\section*{First-order relativistic shift of bond length, force constant and dissociation energy}

\subsection*{Statement}

Let $U(R)$ be the nonrelativistic potential curve of a diatomic molecule with internuclear distance $R$, and let $\alpha^2E_2(R)$ be the expectation value of the Breit--Pauli correction in the same electronic state. Here $\alpha$ is the fine-structure constant, so that $E_2$ is an energy. The corrected curve is
\begin{equation}
V(R)=U(R)+\alpha^2E_2(R).
\label{eq:curve}
\end{equation}
Primes denote derivatives with respect to $R$. The nonrelativistic bond length $R_e$ is the position of the minimum of $U$. The force constant $k$, the cubic constant $g$ and the dissociation energy $D_e$, measured from the bottom of the well, are
\begin{equation}
k=U''(R_e),\qquad g=U'''(R_e),\qquad D_e=U(\infty)-U(R_e).
\label{eq:defs}
\end{equation}
The symbol $\Delta$ denotes the term of order $\alpha^2$ in the corrected value minus the nonrelativistic value. A negative $\Delta R_e$ is thus a contraction, and a negative $\Delta D_e$ a loss of binding. Under the premises listed below,
\begin{equation}
\Delta R_e=-\frac{\alpha^2E_2'(R_e)}{k},
\label{eq:dR}
\end{equation}
\begin{equation}
\Delta k=\alpha^2E_2''(R_e)+g\,\Delta R_e,
\label{eq:dk}
\end{equation}
\begin{equation}
\Delta D_e=\alpha^2\left[E_2(\infty)-E_2(R_e)\right].
\label{eq:dD}
\end{equation}
All derivatives are taken at the nonrelativistic $R_e$. The full shifts produced by the curve \eqref{eq:curve} differ from these expressions by terms of order $\alpha^4$, and $D_e+\Delta D_e$ is a lower bound to the well depth of that curve.

For nuclei of reduced mass $\mu$, define the harmonic angular frequency $\omega=\sqrt{k/\mu}$, the rotational constant $B=\tfrac{1}{2}\hbar^2/(\mu R_e^2)$, and the dissociation energy from the harmonic zero-point level, $D_0=D_e-\hbar\omega/2$. Their shifts are
\begin{equation}
\frac{\Delta\omega}{\omega}=\frac{\Delta k}{2k},\qquad
\frac{\Delta B}{B}=-\frac{2\,\Delta R_e}{R_e},\qquad
\Delta D_0=\Delta D_e-\frac{\hbar\omega}{4}\,\frac{\Delta k}{k}.
\label{eq:spec}
\end{equation}

\subsection*{Premises}

\begin{enumerate}
\item The Born--Oppenheimer separation is adopted. The electronic energy for clamped point nuclei, nuclear repulsion included, is the potential for the nuclear motion. External fields and nuclear moments are absent, and $\mu$ is the same with and without the correction.
\item At each finite $R$ considered, the electronic state $\Psi$ is a normalised, nondegenerate spin-singlet eigenfunction of the nonrelativistic Hamiltonian. The Breit--Pauli operator is taken in first-order perturbation theory, and its expectation value is finite.
\item Near $R_e$ the functions $U$ and $E_2$ have four continuous derivatives, with $U'(R_e)=0$ and $k>0$.
\item As $R\to\infty$, both $U$ and $E_2$ tend to finite limits, and the molecule separates into two neutral atoms, each in a term of orbital angular momentum $L=0$. The same atomic terms define the limit of both curves.
\item The minimum persists, with positive curvature and within the region of premise 3, while the correction is raised from zero to its full strength. Step 2 shows that this holds for a sufficiently weak correction.
\end{enumerate}

\subsection*{Proof}

\paragraph{Step 1. The correction to the curve.}
This step uses Hartree atomic units, in which the speed of light is $1/\alpha$. Electrons $i,j$ have momenta $\mathbf p_i$, spins $\mathbf s_i$ and separations $\mathbf r_{ij}$. The nuclei $A=1,2$ have charges $Z_A$, and $\mathbf r_{iA}$ is the position of electron $i$ relative to nucleus $A$. The Hamiltonian is $H_0+\alpha^2H_2$, with
\begin{equation}
H_0=\sum_i\frac{p_i^2}{2}-\sum_{i,A}\frac{Z_A}{r_{iA}}+\sum_{i<j}\frac{1}{r_{ij}}+\frac{Z_1Z_2}{R}
\end{equation}
and the Breit--Pauli operator
\begin{equation}
H_2=H_{\mathrm{mv}}+H_{\mathrm D}+H_{\mathrm{oo}}+H_{\mathrm c}+H_{\mathrm{so}}+H_{\mathrm{ss}}.
\end{equation}
The mass--velocity, Darwin, orbit--orbit and spin--spin contact terms are
\begin{align}
H_{\mathrm{mv}}&=-\frac{1}{8}\sum_ip_i^4,\\
H_{\mathrm D}&=\frac{\pi}{2}\sum_{i,A}Z_A\,\delta(\mathbf r_{iA})-\pi\sum_{i<j}\delta(\mathbf r_{ij}),\\
H_{\mathrm{oo}}&=-\frac{1}{2}\sum_{i<j}\sum_{m,n}p_{i,m}\left(\frac{\delta_{mn}}{r_{ij}}+\frac{r_{ij,m}\,r_{ij,n}}{r_{ij}^3}\right)p_{j,n},\\
H_{\mathrm c}&=-\frac{8\pi}{3}\sum_{i<j}\mathbf s_i\cdot\mathbf s_j\,\delta(\mathbf r_{ij}),
\end{align}
where $m,n$ label Cartesian components. The spin--orbit term $H_{\mathrm{so}}$ is a sum of scalar products of a spatial tensor and a spin tensor, both of rank 1. The dipolar spin--spin term $H_{\mathrm{ss}}$ has the same structure with tensors of rank 2.

Write the perturbed eigenvalue as $U+\alpha^2E_2+\dots$ and the eigenfunction as $\Psi+\alpha^2\Phi+\dots$. The terms of order $\alpha^2$ in the eigenvalue equation give
\begin{equation}
(H_0-U)\,\Phi=(E_2-H_2)\,\Psi .
\end{equation}
The scalar product of the left side with $\Psi$ vanishes, because $H_0$ is Hermitian and $H_0\Psi=U\Psi$. Hence $E_2=\langle\Psi|H_2|\Psi\rangle$.

By the Wigner--Eckart theorem, a spin tensor of rank 1 or 2 has zero expectation value in a state of total spin zero, so $H_{\mathrm{so}}$ and $H_{\mathrm{ss}}$ drop out. The factor $\delta(\mathbf r_{ij})$ in $H_{\mathrm c}$ selects configurations in which two electrons coincide. There the wave function is unchanged by an exchange of their positions, so antisymmetry requires the pair to be a spin singlet, with $\mathbf s_i\cdot\mathbf s_j=-3/4$. The contact term therefore acts as $2\pi\sum_{i<j}\delta(\mathbf r_{ij})$. Adding it to the two-electron Darwin term gives
\begin{equation}
E_2(R)=\Big\langle\Psi\Big|-\frac{1}{8}\sum_ip_i^4+\frac{\pi}{2}\sum_{i,A}Z_A\,\delta(\mathbf r_{iA})+\pi\sum_{i<j}\delta(\mathbf r_{ij})+H_{\mathrm{oo}}\Big|\Psi\Big\rangle .
\label{eq:E2}
\end{equation}
Both the operator and $\Psi$ depend on $R$. The derivatives $E_2'$ and $E_2''$ are those of the whole expectation value and include both dependences.

As $R\to\infty$, the parts of $H_2$ that couple different atoms vanish, leaving the sum of two atomic operators. Within an atomic term with $L=0$, spatial tensors of rank 1 and 2 have no matrix elements, again by the Wigner--Eckart theorem. The remaining operators are scalars in space and in spin, and shift all states of the term equally. Thus $E_2(\infty)$ is the sum of the two atomic corrections, however the atomic spins are coupled. The following steps hold in any consistent units.

\paragraph{Step 2. Existence of the shifted minimum.}
Replace $\alpha^2$ by a continuous parameter $\lambda$ and write
\begin{equation}
V(R,\lambda)=U(R)+\lambda E_2(R).
\end{equation}
The curve \eqref{eq:curve} is recovered at $\lambda=\alpha^2$. A stationary point $\rho$ of $V$ satisfies
\begin{equation}
U'(\rho)+\lambda E_2'(\rho)=0 .
\label{eq:stat}
\end{equation}
By premise 3 the left side has three continuous derivatives. It vanishes at $\rho=R_e$, $\lambda=0$, and its derivative with respect to $\rho$ at that point is $k\neq0$. The implicit function theorem then gives an interval around $\lambda=0$ on which Eq.~\eqref{eq:stat} has a unique solution $\rho(\lambda)$ near $R_e$. This solution has three continuous derivatives, and $\rho(0)=R_e$.

Define the curvature at the stationary point and the depth of the well by
\begin{align}
K(\lambda)&=U''(\rho(\lambda))+\lambda E_2''(\rho(\lambda)),
\label{eq:K}\\
\mathcal D(\lambda)&=U(\infty)+\lambda E_2(\infty)-U(\rho(\lambda))-\lambda E_2(\rho(\lambda)).
\label{eq:depth}
\end{align}
Then $K(0)=k$ and $\mathcal D(0)=D_e$. Since $K$ is continuous and $k>0$, the curvature stays positive for sufficiently small $\lambda$, and the stationary point is a minimum. Premise 5 places $\lambda=\alpha^2$ within this range.

Each of $\rho$, $K$ and $\mathcal D$ has at least two continuous derivatives. With a dot for $d/d\lambda$, Taylor's theorem gives the first-order shifts
\begin{equation}
\Delta R_e=\alpha^2\dot\rho(0),\qquad \Delta k=\alpha^2\dot K(0),\qquad \Delta D_e=\alpha^2\dot{\mathcal D}(0),
\label{eq:taylor}
\end{equation}
each with a remainder of order $\alpha^4$. The three derivatives are found in turn.

\paragraph{Step 3. Bond length.}
Equation~\eqref{eq:stat} holds identically in $\lambda$ along $\rho(\lambda)$, so its total derivative vanishes:
\begin{equation}
\left[U''(\rho)+\lambda E_2''(\rho)\right]\dot\rho+E_2'(\rho)=0 .
\end{equation}
The bracket is $K(\lambda)$, which is positive, and so
\begin{equation}
\dot\rho=-\frac{E_2'(\rho)}{K(\lambda)}.
\label{eq:rhodot}
\end{equation}
At $\lambda=0$ this is $-E_2'(R_e)/k$, which with Eq.~\eqref{eq:taylor} proves Eq.~\eqref{eq:dR}. The result is a balance of forces: the added force $-\alpha^2E_2'(R_e)$ and the restoring force $-k\,\Delta R_e$ sum to zero. The bond contracts if $E_2'(R_e)>0$, that is, if the correction becomes lower as the nuclei approach each other.

\paragraph{Step 4. Force constant.}
In Eq.~\eqref{eq:K} the parameter appears both explicitly and through $\rho$. The chain rule gives
\begin{equation}
\dot K=E_2''(\rho)+\left[U'''(\rho)+\lambda E_2'''(\rho)\right]\dot\rho .
\label{eq:Kdot}
\end{equation}
At $\lambda=0$ this becomes $\dot K(0)=E_2''(R_e)+g\,\dot\rho(0)$. Multiplication by $\alpha^2$ proves Eq.~\eqref{eq:dk}. Eliminating $\Delta R_e$ with Eq.~\eqref{eq:dR} gives the equivalent form
\begin{equation}
\Delta k=\alpha^2\left[E_2''(R_e)-\frac{g}{k}\,E_2'(R_e)\right].
\label{eq:dk2}
\end{equation}
The first term, called the direct term below, is the curvature of the correction at fixed distance. The second, called the displacement term, is the change in the curvature of $U$ between the old and the new minimum. Both carry the factor $\alpha^2$, so their ratio is independent of $\alpha$. For $g<0$, a contraction makes the displacement term positive.

\paragraph{Step 5. Dissociation energy.}
Differentiating Eq.~\eqref{eq:depth} gives
\begin{equation}
\dot{\mathcal D}=E_2(\infty)-E_2(\rho)-\left[U'(\rho)+\lambda E_2'(\rho)\right]\dot\rho .
\end{equation}
The bracket vanishes by the stationarity condition \eqref{eq:stat}. Throughout the interval, therefore,
\begin{equation}
\dot{\mathcal D}=E_2(\infty)-E_2(\rho).
\label{eq:Ddot}
\end{equation}
Setting $\lambda=0$ proves Eq.~\eqref{eq:dD}. The displacement of the minimum does not enter at first order, because the energy is stationary there. The well becomes shallower if the correction lowers the separated atoms more than it lowers the molecule at $R_e$.

\paragraph{Step 6. Second-order terms and the bound.}
One more differentiation of Eq.~\eqref{eq:Ddot}, followed by use of Eq.~\eqref{eq:rhodot}, gives
\begin{equation}
\ddot{\mathcal D}=-E_2'(\rho)\,\dot\rho=\frac{\left[E_2'(\rho)\right]^2}{K(\lambda)}\ge0 .
\end{equation}
Taylor's formula with the integral remainder then reads
\begin{equation}
\mathcal D(\alpha^2)-D_e-\Delta D_e=\int_0^{\alpha^2}(\alpha^2-\lambda)\,\frac{\left[E_2'(\rho(\lambda))\right]^2}{K(\lambda)}\,d\lambda .
\end{equation}
The integrand is nonnegative by premise 5, which proves that $D_e+\Delta D_e$ is a lower bound to the well depth. Replacing the fraction by its value at $\lambda=0$ gives the leading part of the remainder, $\alpha^4[E_2'(R_e)]^2/(2k)$. In terms of the bond-length shift,
\begin{equation}
\mathcal D(\alpha^2)=D_e+\Delta D_e+\tfrac{1}{2}k\,(\Delta R_e)^2+O(\alpha^6).
\label{eq:D2}
\end{equation}

For the bond length, differentiate the relation $K\dot\rho+E_2'(\rho)=0$ to obtain $K\ddot\rho=-[\dot K+E_2''(\rho)]\dot\rho$. With Eq.~\eqref{eq:Kdot} at $\lambda=0$, this gives $k\ddot\rho(0)=-[2E_2''(R_e)+g\dot\rho(0)]\dot\rho(0)$. Adding $\alpha^4\ddot\rho(0)/2$ to the first-order shift yields
\begin{equation}
\rho(\alpha^2)-R_e=\Delta R_e\,(1+\varepsilon)+O(\alpha^6),\qquad
\varepsilon=-\frac{\alpha^2E_2''(R_e)+\tfrac{1}{2}g\,\Delta R_e}{k}.
\label{eq:R2}
\end{equation}
Equations~\eqref{eq:D2} and \eqref{eq:R2} refer to the curve \eqref{eq:curve}, which by premise 2 contains the electronic energy through order $\alpha^2$.

\paragraph{Step 7. Spectroscopic constants.}
At fixed $\mu$ the harmonic frequency is proportional to $K^{1/2}$ and the rotational constant to $\rho^{-2}$. Their logarithmic derivatives with respect to $\lambda$ are $\tfrac{1}{2}\dot K/K$ and $-2\dot\rho/\rho$. Evaluation at $\lambda=0$ and multiplication by $\alpha^2$ give the first two relations of Eq.~\eqref{eq:spec}. The third follows on inserting $\Delta\omega=\omega\,\Delta k/(2k)$ into $\Delta D_0=\Delta D_e-\hbar\,\Delta\omega/2$. This completes the proof.

\subsection*{Consequences}

\paragraph{Additivity.}
Equations~\eqref{eq:dR}, \eqref{eq:dD} and \eqref{eq:dk2} are linear in $E_2$. Each operator in Eq.~\eqref{eq:E2} therefore makes its own contribution to each shift, and the contributions add. A part of $E_2$ that is independent of $R$ has zero derivatives and cancels in the difference $E_2(\infty)-E_2(R_e)$. Whatever its size, it changes none of the three quantities.

\paragraph{Independence of the signs.}
The relations can be inverted:
\begin{equation}
\begin{aligned}
\alpha^2\left[E_2(R_e)-E_2(\infty)\right]&=-\Delta D_e,\\
\alpha^2E_2'(R_e)&=-k\,\Delta R_e,\\
\alpha^2E_2''(R_e)&=\Delta k-g\,\Delta R_e .
\end{aligned}
\end{equation}
For a given $U$, the three shifts thus correspond one to one to the value of the correction relative to its limit, its slope and its curvature at $R_e$. These are independent properties of a smooth function, so Eqs.~\eqref{eq:dR}--\eqref{eq:dD} impose no relation among the signs of the shifts.

\subsection*{A model with a closed solution}

Take a Morse curve of depth $D_e$ and range parameter $a>0$, and a correction built from the same two exponentials, with constant energies $C_1$ and $C_2$:
\begin{equation}
\begin{aligned}
U(R)&=U(\infty)+D_e\,(y^2-2y),\qquad y=e^{-a(R-R_e)},\\
E_2(R)&=E_2(\infty)+C_1y-C_2y^2 .
\end{aligned}
\label{eq:model}
\end{equation}
Each differentiation with respect to $R$ multiplies $y^n$ by $-na$. At $R_e$, where $y=1$, it follows that $U'=0$ and
\begin{equation}
\begin{aligned}
k&=2a^2D_e, & g&=-6a^3D_e,\\
E_2'(R_e)&=a\,(2C_2-C_1), & E_2''(R_e)&=a^2(C_1-4C_2).
\end{aligned}
\label{eq:modelder}
\end{equation}
Substitution into Eqs.~\eqref{eq:dR}--\eqref{eq:dD} gives
\begin{equation}
\begin{aligned}
\Delta R_e&=\frac{\alpha^2(C_1-2C_2)}{2aD_e},\\
\Delta k&=\alpha^2a^2(C_1-4C_2)-3\alpha^2a^2(C_1-2C_2)=-2\alpha^2a^2(C_1-C_2),\\
\Delta D_e&=-\alpha^2(C_1-C_2).
\end{aligned}
\label{eq:modelshift}
\end{equation}
For $C_2<C_1<2C_2$ all three shifts are negative: the bond becomes shorter, softer and less strongly bound.

The same model can be solved without expansion. The corrected curve is a quadratic in $y$,
\begin{equation}
V(R,\lambda)-V(\infty,\lambda)=(D_e-\lambda C_2)\,y^2-(2D_e-\lambda C_1)\,y .
\end{equation}
For $\lambda C_2<D_e$ and $\lambda C_1<2D_e$ it has its minimum at the positive value $y_*=(2D_e-\lambda C_1)/[2(D_e-\lambda C_2)]$. The corresponding distance, taken to be positive, and the depth are
\begin{equation}
\rho(\lambda)=R_e-\frac1a\ln\frac{2D_e-\lambda C_1}{2(D_e-\lambda C_2)},\qquad
\mathcal D(\lambda)=\frac{(2D_e-\lambda C_1)^2}{4(D_e-\lambda C_2)}.
\label{eq:closed}
\end{equation}
In the variable $z=y/y_*=e^{-a(R-\rho)}$ the quadratic is $\mathcal D\,(z^2-2z)$. This is again a Morse curve with the same $a$, so that
\begin{equation}
K(\lambda)=2a^2\mathcal D(\lambda),
\label{eq:closedK}
\end{equation}
and in this model $\Delta k/k=\Delta D_e/D_e$. To first order in $\lambda$ the logarithm in Eq.~\eqref{eq:closed} is $\lambda(2C_2-C_1)/(2D_e)$, which reproduces $\Delta R_e$. The depth can be rearranged as
\begin{equation}
\mathcal D(\lambda)=D_e-\lambda(C_1-C_2)+\frac{\lambda^2(C_1-2C_2)^2}{4(D_e-\lambda C_2)}.
\end{equation}
The linear term reproduces $\Delta D_e$ and, through Eq.~\eqref{eq:closedK}, the $\Delta k$ of Eq.~\eqref{eq:modelshift}. The last term is nonnegative, in agreement with the bound of Step 6.

\subsection*{Numerical illustration: a model of N$_2$}

Represent N$_2$ by the curves \eqref{eq:model} and two atoms of mass $14$~amu each, so that $\mu=7.0$~amu. For the nonrelativistic curve assume $D_e=10$~eV, $R_e=1.1$~\AA{} and $a=2.7$~\AA$^{-1}$. For the correction assume $C_1=400$~eV and $C_2=300$~eV. These five values are assumed model parameters, and all results below are those of the model. The limits $U(\infty)$ and $E_2(\infty)$ cancel and need no values.

With $\alpha^{-1}=137.036$, the amplitudes of the correction are $\alpha^2C_1=21.3$~meV and $\alpha^2C_2=16.0$~meV. They satisfy the conditions for the closed solution. Equation~\eqref{eq:modelder} gives $k=145.8$~eV\,\AA$^{-2}$ and $g=-1181$~eV\,\AA$^{-3}$. The slope of the correction is $\alpha^2E_2'(R_e)=28.8$~meV\,\AA$^{-1}$, and its curvature is $\alpha^2E_2''(R_e)=-311$~meV\,\AA$^{-2}$.

The table lists the first-order shifts from Eqs.~\eqref{eq:dR}--\eqref{eq:spec} and the full shifts from Eqs.~\eqref{eq:closed} and \eqref{eq:closedK} at $\lambda=\alpha^2$. The harmonic wavenumber is $\tilde\nu=\omega/(2\pi c)$, with $c$ the speed of light.

\begin{center}
\begin{tabular}{lccc}
\hline
Quantity & Nonrelativistic value & First-order shift & Full shift\\
\hline
$R_e$ & $110$ pm & $-0.01972$ pm & $-0.01975$ pm\\
$k$ & $2336$ N/m & $-1.2439$ N/m & $-1.2433$ N/m\\
$D_e$ & $10$ eV & $-5.325$ meV & $-5.322$ meV\\
$\tilde\nu$ & $2380$ cm$^{-1}$ & $-0.6337$ cm$^{-1}$ & $-0.6334$ cm$^{-1}$\\
\hline
\end{tabular}
\end{center}

The full contraction exceeds the first-order one by $0.13$\,\%, and Eq.~\eqref{eq:R2} gives $\varepsilon=0.13$\,\%. The full well depth lies above $D_e+\Delta D_e$ by $0.053$\,\% of $|\Delta D_e|$, and the term $k(\Delta R_e)^2/2$ of Eq.~\eqref{eq:D2} amounts to $0.053$\,\% of $|\Delta D_e|$.

The shift of the force constant consists of a direct term of $-4.98$~N/m and a displacement term of $3.73$~N/m, so the displacement term cancels three quarters of the direct term. The contraction raises the rotational constant by $0.0359$\,\%. The lower frequency reduces the harmonic zero-point energy by $0.0393$~meV, which gives $\Delta D_0=-5.29$~meV. Since $C_2<C_1<2C_2$, the model bond shortens by $0.0197$~pm while its force constant falls by $1.24$~N/m and its well depth by $5.33$~meV.

The sign condition $C_2<C_1<2C_2$ that follows from Eq.~\eqref{eq:modelshift} is seen in the plot of the first-order relative shifts against $C_1$, with $C_2=300$~eV, $D_e=10$~eV, $R_e=1.1$~\AA{} and $a=2.7$~\AA$^{-1}$ held fixed. The force constant and the well depth share one line, which falls through zero at $C_1=C_2$, while the shift of the bond length rises through zero only at $C_1=2C_2$. Between these two values, where the N$_2$ model with $C_1=400$~eV lies, the bond is both shorter and softer; below them it is shorter and stiffer, and above them longer and softer.

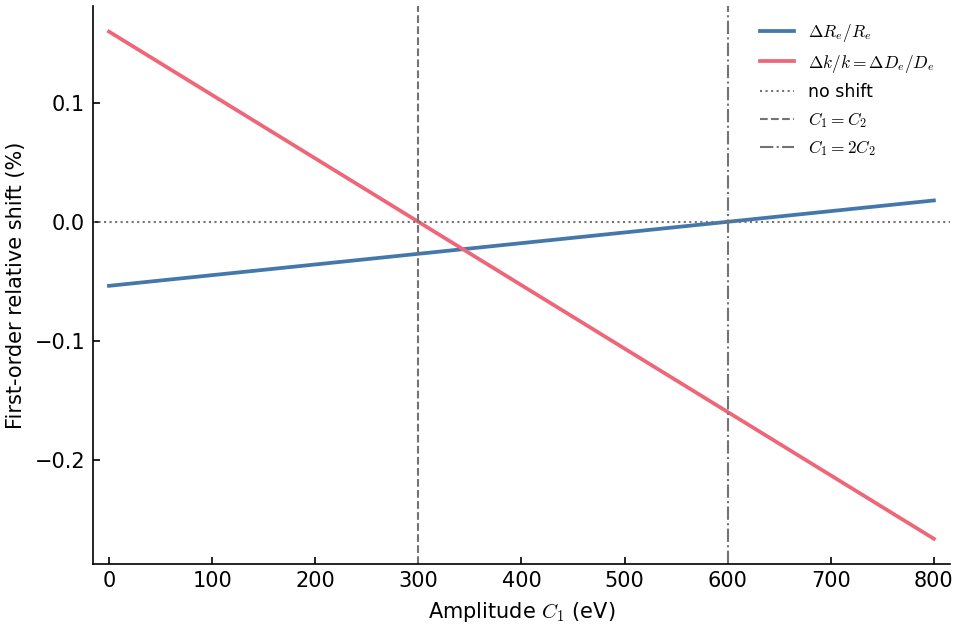

